# How much titanium lies bare under Cu₆Sn₅ scallops?

Liquid Sn-Ag solder has consumed a sputtered Cu film on Ti. The copper that remains on the pad is bound in Cu₆Sn₅ scallops, and these coarsen. For equal hemispherical scallops of radius $R$ whose bases do not overlap, the bare fraction of the Ti is

$$
b = 1-\frac{3w}{2R},\qquad R\ge \frac{3\sqrt3}{\pi}\,w ,
$$

where $w$ is the compound volume per pad area. The lower limit on $R$ matters: non-overlapping circular bases leave gaps even at their closest packing. The formula therefore cannot be extended down to $R=3w/2$ to find where exposure begins. That point follows from a second calculation, in which neighbouring hemispheres overlap.

## 1. Premises and conventions

1. The Ti surface is flat, and the pad is so large that its edge can be left out of the count.
2. The Cu film is gone. No copper arrives from elsewhere, the amount dissolved in the liquid is constant, and Ti takes up no copper.
3. All copper outside the liquid is in Cu₆Sn₅ of fixed composition and density. Silver does not enter the compound.
4. Each scallop is a hemisphere with its flat face on the Ti. Where hemispheres overlap, the compound fills their union, and the shared volume counts once.
5. Ti without compound above it touches the liquid and is called bare. There is no continuous compound layer beneath the scallops.

The covered fraction is $\varphi$, the bare fraction is $b=1-\varphi$, and $n$ is the number of scallops per pad area. The quantity $w$ has the dimension of a length. It is the thickness the compound would have if it were spread evenly.

## 2. The copper balance fixes $w$

Let the original Cu film have thickness $h$, and let $v_{\mathrm{Cu}}$ be the volume per atom in it. The film held $h/v_{\mathrm{Cu}}$ copper atoms per area. If a fraction $x$ of them is dissolved in the liquid, $(1-x)h/v_{\mathrm{Cu}}$ remain in the compound.

Each formula unit of Cu₆Sn₅ takes six copper atoms and occupies a volume $v_{\mathrm{c}}$. Hence

$$
w=\frac{(1-x)h}{6v_{\mathrm{Cu}}}\,v_{\mathrm{c}}
=\beta(1-x)h,\qquad
\beta=\frac{v_{\mathrm{c}}}{6v_{\mathrm{Cu}}}.
$$

The ratio $\beta$ is the compound volume made from one unit volume of copper. By premises 2 and 3, $h$, $x$ and $\beta$ are constant, so $w$ is constant during coarsening.

## 3. The law for separate scallops

At distance $r$ from its axis, a hemisphere has height $\sqrt{R^2-r^2}$. Summing rings of area $2\pi r\,dr$ gives its volume:

$$
V=\int_0^R 2\pi r\sqrt{R^2-r^2}\,dr=\frac{2\pi}{3}R^3 .
$$

Its base area is $A=\pi R^2$. When bases do not overlap, volumes and areas add:

$$
w=nV=\frac{2\pi}{3}nR^3,\qquad \varphi=nA=\pi nR^2 .
$$

The first equation gives the number density,

$$
n=\frac{3w}{2\pi R^3}.
$$

Inserting it in the second gives

$$
\varphi=\pi R^2\,\frac{3w}{2\pi R^3}=\frac{3w}{2R},
\qquad b=1-\frac{3w}{2R}.
$$

The positions of the scallops do not enter, provided that their bases stay separate. If $R$ doubles at fixed $w$, the number density falls to one eighth and the covered fraction to one half. The derivative

$$
\frac{db}{dR}=\frac{3w}{2R^2}>0
$$

shows that every increase in radius adds bare area.

## 4. Why the law has a smallest radius

Thue's theorem states that non-overlapping equal discs in a plane cover at most the fraction reached by the hexagonal array. In that array, touching discs have centre spacing $2R$, and the hexagonal cell around each centre has area $2\sqrt3R^2$. Therefore

$$
\varphi\le\frac{\pi R^2}{2\sqrt3R^2}=\frac{\pi}{2\sqrt3}.
$$

With $\varphi=3w/(2R)$ this becomes

$$
R\ge R_{\mathrm t}=\frac{3\sqrt3}{\pi}\,w .
$$

The coefficient is 1.654. At $R=R_{\mathrm t}$ the scallops can just touch in a hexagonal array, and the bare fraction is already 9.31 %. Separate equal hemispheres therefore leave at least this fraction bare.

The value $R=3w/2$ lies below $R_{\mathrm t}$. It would require discs that fill the plane without gaps or overlap, which the theorem excludes. A fully covered pad requires overlapping bases.

## 5. Where exposure begins when scallops overlap

Now add one premise: the centres form a hexagonal array with spacing $d$, and this array is kept while $d$ and $R$ change. Define

$$
p=\frac{d}{2R}.
$$

Touching corresponds to $p=1$, and overlap to $p<1$. Each centre owns a hexagonal cell, the set of points closer to it than to any other centre. The distance from the centre to a side is $pR$, the distance to a corner is $2pR/\sqrt3$, and the cell area is $2\sqrt3p^2R^2$.

### Coarsening moves $p$ in one direction

The height of a hemisphere falls with distance from its centre. At any point of the pad, the nearest centre thus supplies the upper surface of the union. Write the distance to that centre as $pR\rho$, where $\rho$ is the distance in a fixed hexagon whose sides lie at distance 1 from its centre. The mean compound height is then

$$
\frac{w}{R}=\left\langle\sqrt{\max(0,\,1-p^2\rho^2)}\right\rangle ,
$$

with the average taken over the fixed hexagon. The right side decreases strictly as $p$ increases. At fixed $w$, a larger $R$ means a smaller left side and hence a larger $p$. The spacing $d=2pR$ grows too, so the number of scallops falls, as coarsening requires.

A point is covered if $p\rho\le1$. The largest $\rho$ is $2/\sqrt3$, at the corners. The pad is thus fully covered for $p\le\sqrt3/2$. For larger $p$, bare spots open at the corners and grow as $p$ increases.

### Volume and covered area in one cell

Take $\sqrt3/2\le p\le1$. Each of the six cell sides cuts a circular segment from the base disc. A segment spans the angle $\arccos p\le30^\circ$ on either side of its axis, and neighbouring axes are $60^\circ$ apart. The six segments therefore do not overlap.

The part of a hemisphere above one segment is half of a spherical cap. In units of $R^3$ its volume is

$$
\int_p^1\frac{\pi}{2}(1-u^2)\,du
=\frac{\pi}{6}\left(2-3p+p^3\right),
$$

because a vertical cut at distance $u$ from the centre is a half disc of area $\pi(1-u^2)/2$. Subtracting six such pieces from $2\pi/3$ leaves

$$
\frac{2\pi}{3}-\pi(2-3p+p^3)
=\pi\left(3p-p^3-\frac43\right).
$$

Division by the cell area gives

$$
\frac{w}{R}=\frac{\pi\left(3p-p^3-\frac43\right)}{2\sqrt3\,p^2}.
$$

In units of $R^2$, each segment has the area $\arccos p-p\sqrt{1-p^2}$. The covered fraction is therefore

$$
\varphi=\frac{\pi-6\left(\arccos p-p\sqrt{1-p^2}\right)}{2\sqrt3\,p^2}.
$$

These two equations give $\varphi$ as a function of $R/w$ through the parameter $p$. At $p=1$ they yield $R=R_{\mathrm t}$ and $\varphi=\pi/(2\sqrt3)$, and so they join the law for separate scallops.

### The onset radius

Exposure begins at $p=\sqrt3/2$. There,

$$
3p-p^3-\frac43=\frac{9\sqrt3}{8}-\frac43
=\frac{27\sqrt3-32}{24},
\qquad
2\sqrt3p^2=\frac{3\sqrt3}{2}.
$$

The ratio gives the onset radius

$$
R_{\mathrm{on}}=\frac{36\sqrt3}{\pi(27\sqrt3-32)}\,w ,
$$

with the coefficient 1.344. For the hexagonal array the complete sequence is:

- $w<R\le R_{\mathrm{on}}$: the scallops overlap and cover all the Ti.
- $R_{\mathrm{on}}<R<R_{\mathrm t}$: the scallops overlap, but Ti is bare at the cell corners.
- $R\ge R_{\mathrm t}$: the bases are separate, and $b=1-3w/(2R)$.

The radius $3w/2$ falls in the middle range. Solving the volume equation there gives $p=$ 0.946, and the area equation gives a bare fraction of 3.22 %. So exposure has already begun at this radius.

The direction of the difference has a simple cause. The mean height of a whole hemisphere is $2R/3$. Overlap removes rim segments whose height is at most $R\sqrt{1-p^2}\le R/2$. Removing these low parts raises the mean height above the covered area, so that $w>2\varphi R/3$. Thus $\varphi<3w/(2R)$ for $\sqrt3/2\le p<1$: the formula for separate scallops overstates the coverage in this range.

$R/w$ is varied at fixed $w$, and the bare fraction is plotted for equal hemispheres in a hexagonal array, together with the formula for separate scallops continued below its limit. The array begins to expose Ti at $R_{\mathrm{on}}$, while the continued formula is still negative there and reaches zero only at $R=3w/2$. The two curves meet at $R_{\mathrm t}$ and coincide at larger radii.

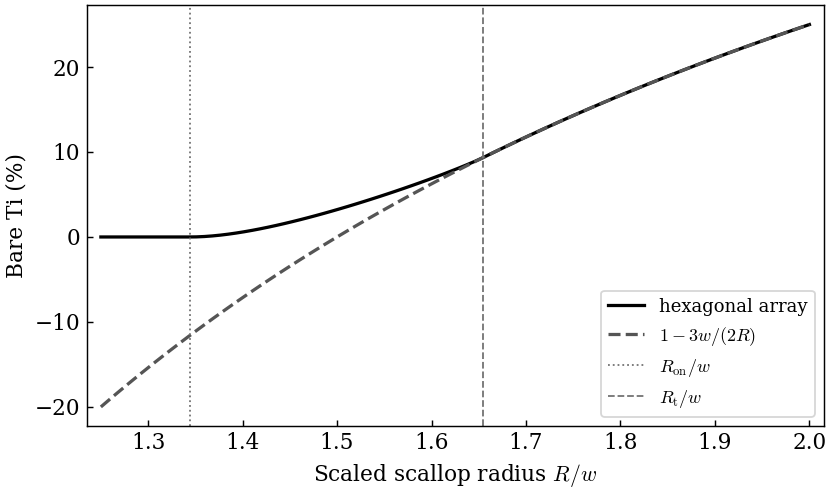

## 6. Which radius to use for unequal scallops

Return to separate bases, but let the radii differ. Angle brackets now denote averages over the scallops. The sums of volume and area give

$$
w=\frac{2\pi}{3}n\langle R^3\rangle,\qquad
\varphi=\pi n\langle R^2\rangle
\quad\Longrightarrow\quad
\varphi=\frac{3w}{2R_{32}},\qquad
R_{32}=\frac{\langle R^3\rangle}{\langle R^2\rangle}.
$$

To compare $R_{32}$ with the mean radius, let $R$ and $R'$ be two independent draws from the distribution. Then

$$
\langle R^3\rangle-\langle R\rangle\langle R^2\rangle
=\frac12\left\langle(R-R')^2(R+R')\right\rangle\ge0 .
$$

Hence $R_{32}\ge\langle R\rangle$. Inserting the mean radius in the equal-scallop formula gives too little bare area whenever the sizes differ. The radius to insert is $R_{32}$. The packing limit of section 4 is not carried over, since it was derived for equal discs.

## 7. Bare titanium and spalling are separate conditions

Exposure brings liquid into contact with Ti. Whether a scallop lowers its energy by leaving the surface depends on the interfacial energies. Let these be isotropic, and write $\sigma_{\mathrm{cl}}$ for compound–liquid, $\sigma_{\mathrm{cs}}$ for compound–Ti and $\sigma_{\mathrm{ls}}$ for liquid–Ti.

Compare a separate hemisphere with a free sphere of the same volume in the liquid. The sphere has radius $R_{\mathrm s}$ with

$$
\frac{4\pi}{3}R_{\mathrm s}^3=\frac{2\pi}{3}R^3
\quad\Longrightarrow\quad
R_{\mathrm s}=2^{-1/3}R .
$$

Its area is $4\pi R_{\mathrm s}^2=2^{4/3}\pi R^2$. The hemisphere had a curved area $2\pi R^2$ and a base $\pi R^2$, and after detachment liquid covers the former base. The energy change is

$$
\Delta E=\pi R^2\left[(2^{4/3}-2)\,\sigma_{\mathrm{cl}}
-(\sigma_{\mathrm{cs}}-\sigma_{\mathrm{ls}})\right].
$$

Detachment into a sphere lowers the interfacial energy if

$$
\sigma_{\mathrm{cs}}-\sigma_{\mathrm{ls}}>(2^{4/3}-2)\,\sigma_{\mathrm{cl}},
$$

where the factor in brackets is 0.520. If the hemisphere is the equilibrium shape on Ti, its contact angle is $90^\circ$, and Young's equation gives $\sigma_{\mathrm{cs}}=\sigma_{\mathrm{ls}}$. Then $\Delta E>0$, and detachment costs energy although bare Ti surrounds the scallop. The bare-area law thus gives the area of liquid–Ti contact. A prediction of spalling needs the interfacial energies as well.

## 8. Numerical illustration: Cu₆Sn₅ on Ti in Sn-Ag

Consider a model pad with a sputtered Cu film of 500 nm. The volume ratio is assumed to be $\beta=$ 2.8, and the dissolved copper fraction is assumed to be $x=$ 0.2. The copper balance gives

$w=\beta(1-x)h=$ 1120 nm.

For a hexagonal array, exposure begins at $R_{\mathrm{on}}=$ 1506 nm, and the scallops separate at $R_{\mathrm t}=$ 1852 nm. The table follows the coarsening through three radii. The first is $3w/2$ and needs the overlap equations. The other two exceed $R_{\mathrm t}$ and follow $b=1-3w/(2R)$.

| Radius (nm) | Scallops per cm² | Covered Ti (%) | Bare Ti (%) |
|---|---|---|---|
| 1680 | 1.14 × 10⁷ | 96.8 | 3.22 |
| 2500 | 3.42 × 10⁶ | 67.2 | 32.8 |
| 4000 | 8.36 × 10⁵ | 42 | 58 |

Half of the Ti is bare when $3w/(2R)=1/2$, that is at $R=3w=$ 3360 nm. The same relation can be solved for the film. To keep half of the Ti covered at a radius of 4000 nm, with the same $\beta$ and $x$, the original Cu film must have the thickness

$$
h=\frac{R}{3\beta(1-x)},
$$

which is 595 nm. These values belong to the model with its assumed $\beta$ and $x$.